# Standard pressure in the free energy offset between SF₄ and HF fluorination

**Question.** ZrO₂ is converted to ZrF₄ at 250 °C, either by SF₄ with SO₂ as product or by HF with H₂O as product. The standard free energies of the two reactions differ, per fluorine atom transferred, by a quarter of the standard free energy of

$$\mathrm{SF_4 + 2\,H_2O \rightarrow SO_2 + 4\,HF}.$$

The word "standard" assumes that every gas is at the standard pressure $p^\circ$. Show where this assumption enters, derive the correction when it is dropped, and evaluate it for the doses below.

**Data.** Two closed chambers have the same gas volume and temperature. One is loaded with SF₄ at $P=$ 100 Pa, the other with HF at $4P=$ 400 Pa, so both hold the same amount of fluorine. In each, a fraction $x=$ 0.1 of the loaded fluorine has passed into the solid. The standard pressure is 100000 Pa.

**Premises and conventions.**

- The gases are ideal, and HF is counted as single molecules.
- Oxide and fluoride are pure solids, the same in both chambers. Their volumes and chemical potentials are taken as independent of the gas pressure.
- The metal keeps its oxidation number.
- The conversion $x$ is prescribed. The free energies are reaction free energies at that composition.
- All molar energies refer to one mole of fluorine atoms transferred, unless stated otherwise. The offset is the SF₄ value minus the HF value, so a negative offset means that SF₄ has the lower reaction free energy.

## Part 1. The offset before any pressure is chosen (4 marks)

Let the metal M have oxidation number $z$. Its oxide is $\mathrm{MO}_{z/2}$ and its fluoride $\mathrm{MF}_z$. Per fluorine atom transferred, the reactions are

$$\tfrac1z\,\mathrm{MO}_{z/2}+\tfrac14\,\mathrm{SF_4}\rightarrow\tfrac1z\,\mathrm{MF}_z+\tfrac14\,\mathrm{SO_2},$$

$$\tfrac1z\,\mathrm{MO}_{z/2}+\mathrm{HF}\rightarrow\tfrac1z\,\mathrm{MF}_z+\tfrac12\,\mathrm{H_2O}.$$

Write $\mu_i$ for the chemical potential of species $i$. Subtracting the second reaction free energy from the first removes both solids:

$$\Delta g=\tfrac14\mu_{\mathrm{SO_2}}+\mu_{\mathrm{HF}}-\tfrac14\mu_{\mathrm{SF_4}}-\tfrac12\mu_{\mathrm{H_2O}}. \qquad (1)$$

Here each potential is taken in the chamber that contains the gas. For ZrO₂, $z=4$, and one formula unit takes up four fluorine atoms.

*Marks: 2 for the balanced reactions, 2 for the cancellation of the solids.*

## Part 2. Where the assumption enters (2 marks)

Equation (1) contains no statement about pressure. The assumption enters in the next step, when every $\mu_i$ is replaced by its standard value $\mu_i^\circ(T)$:

$$\Delta g^\circ=\tfrac14\left(\mu^\circ_{\mathrm{SO_2}}+4\mu^\circ_{\mathrm{HF}}-\mu^\circ_{\mathrm{SF_4}}-2\mu^\circ_{\mathrm{H_2O}}\right). \qquad (2)$$

The bracket is the standard free energy of the gas reaction in the question. The solids have cancelled before this replacement. Dropping the assumption therefore changes the value of the offset but does not bring the metal back into it, provided that the gas compositions are the same for the metals compared.

*Marks: 1 for locating the step, 1 for the consequence.*

## Part 3. The correction for arbitrary pressures (4 marks)

At constant temperature, a pure ideal gas obeys $d\mu=V_m\,dp$ with $V_m=RT/p$. Integration from $p^\circ$ to $p_i$ gives

$$\mu_i=\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}.$$

In an ideal mixture the same expression holds with $p_i$ as the partial pressure. Inserting it in (1) gives $\Delta g=\Delta g^\circ+\delta$ with

$$\delta=\frac{RT}{4}\ln\frac{p_{\mathrm{SO_2}}\,p_{\mathrm{HF}}^4}{p_{\mathrm{SF_4}}\,p_{\mathrm{H_2O}}^2\,(p^\circ)^2}. \qquad (3)$$

The factor $(p^\circ)^2$ follows from the molecule count: five gas molecules on the right of the gas reaction, three on the left. If all four partial pressures equal $p$, equation (3) reduces to $\delta=\tfrac12RT\ln(p/p^\circ)$, which is negative for $p<p^\circ$.

Under the ideal-gas premise, (3) is the complete correction for the pressures.

*Marks: 2 for the chemical potential, 2 for (3) with the power of $p^\circ$.*

## Part 4. The correction for the two doses (4 marks)

The fluorine balance fixes the partial pressures. Each SF₄ consumed gives one SO₂, and each pair of HF consumed gives one H₂O:

| Gas | Partial pressure | Value at the stated conversion (Pa) |
|---|---|---|
| SF₄ | $P(1-x)$ | 90 |
| SO₂ | $Px$ | 10 |
| HF | $4P(1-x)$ | 360 |
| H₂O | $2Px$ | 20 |

With $q=P/p^\circ$, the pressure terms of the separate reactions are

$$\delta_{\mathrm{SF_4}}=\frac{RT}{4}\ln\frac{x}{1-x},\qquad
\delta_{\mathrm{HF}}=\frac{RT}{4}\ln\frac{(2qx)^2}{[4q(1-x)]^4}.$$

Their difference is

$$\delta=\delta_{\mathrm{SF_4}}-\delta_{\mathrm{HF}}=\frac{RT}{4}\ln\frac{4^3q^2(1-x)^3}{x}. \qquad (4)$$

The loading pressure cancels in the SF₄ term, because that reaction replaces one gas molecule by one other. It remains in the HF term, because two HF molecules are replaced by one H₂O molecule.

*Marks: 2 for the partial pressures, 2 for (4).*

## Part 5. Size at the stated temperature (3 marks)

The temperature is $T=$ 523.15 K, which gives $RT=$ 4.35 kJ/mol. At $x=$ 0.1 the two terms are

- $\delta_{\mathrm{SF_4}}=$ −2.39 kJ/mol,
- $\delta_{\mathrm{HF}}=$ 5.95 kJ/mol.

The correction is therefore

$\delta=$ **−8.34 kJ per mole of fluorine atoms transferred**.

Per mole of ZrO₂ converted it is four times as large, −33.4 kJ/mol.

The negative sign means that the change from standard pressures to these doses moves the offset in favour of SF₄. Most of the shift comes from the HF reaction, whose free energy rises when its gases are dilute.

Since $\Delta g=\Delta g^\circ+\delta$, this correction reverses the sign of the offset if $0<\Delta g^\circ<|\delta|$. For a negative $\Delta g^\circ$ it makes the offset more negative.

*Marks: 1 for the temperature in kelvin, 1 for the value, 1 for the sign and its meaning.*

## Part 6. Dependence on conversion and loading (4 marks)

Equation (4) gives the following values at the same temperature and loading, in kJ per mole of fluorine atoms transferred:

| $x$ | $\delta_{\mathrm{SF_4}}$ | $\delta_{\mathrm{HF}}$ | $\delta$ |
|---|---|---|---|
| 0.01 | −5.00 | 0.529 | −5.53 |
| 0.1 | −2.39 | 5.95 | −8.34 |
| 0.5 | 0 | 12.0 | −12.0 |

The trend follows from the derivative

$$\frac{d\delta}{dx}=-\frac{RT}{4}\,\frac{1+2x}{x(1-x)}<0\qquad(0<x<1).$$

The correction falls throughout the dose. As $x\to0$ it tends to $+\infty$, because the vanishing H₂O pressure enters (3) with twice the exponent of the vanishing SO₂ pressure. It passes through zero where

$$x_0=4^3q^2(1-x_0)^3.$$

For the given loading $x_0=$ 6.40 × 10⁻⁵. Every conversion in the table lies above this value, so every correction there is negative.

At which conversions does the pressure correction favour SF₄? The two pressure terms and their difference $\delta$ are plotted against $x$ at 250 °C, for loadings of 100 Pa SF₄ and 400 Pa HF. The terms cross at $x_0$, and at every larger conversion shown the HF term is the higher one, so $\delta$ is negative and favours SF₄.

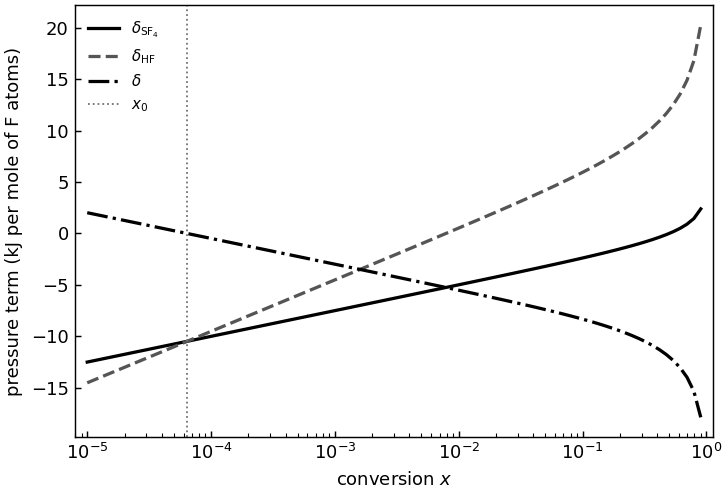

If both loadings are lowered by a factor of ten at fixed $x$, then $q^2$ falls by a factor of one hundred, and (4) changes by

$$-\tfrac12RT\ln 10,$$

which is −5.01 kJ/mol. This shift does not depend on the conversion.

*Marks: 2 for the derivative and the trend, 1 for the zero, 1 for the loading shift.*

## Part 7. Check through the Helmholtz energy (3 marks)

At constant temperature and gas volume, the derivative of the Helmholtz energy with respect to the extent of reaction is the reaction free energy. Apart from the terms in $\mu_i^\circ$ and the solids, the Helmholtz energy per gas volume is

$$a=\sum_i p_i\left(\ln\frac{p_i}{p^\circ}-1\right).$$

The amount of fluorine transferred per gas volume is $4Px/(RT)$. Each pressure term is therefore

$$\frac{RT}{4P}\,\frac{da}{dx}.$$

For the SF₄ chamber this gives

$$\frac{RT}{4}\left[\ln(qx)-\ln\big(q(1-x)\big)\right],$$

and for the HF chamber

$$RT\left[\tfrac12\ln(2qx)-\ln\big(4q(1-x)\big)\right].$$

The first expression minus the second is equation (4).

*Marks: 1 for the Helmholtz energy, 1 for the derivatives, 1 for the agreement.*

## Final answer

The assumption enters when the chemical potentials of the four gases are replaced by their standard values. Without it, the offset per mole of fluorine atoms transferred is

$$\Delta g=\Delta g^\circ+\frac{RT}{4}\ln\frac{p_{\mathrm{SO_2}}\,p_{\mathrm{HF}}^4}{p_{\mathrm{SF_4}}\,p_{\mathrm{H_2O}}^2\,(p^\circ)^2}.$$

For ZrO₂ at 250 °C and the stated doses, the added term is −8.34 kJ/mol. Under the stated premises, the same term applies to any other metal at the same temperature and gas composition.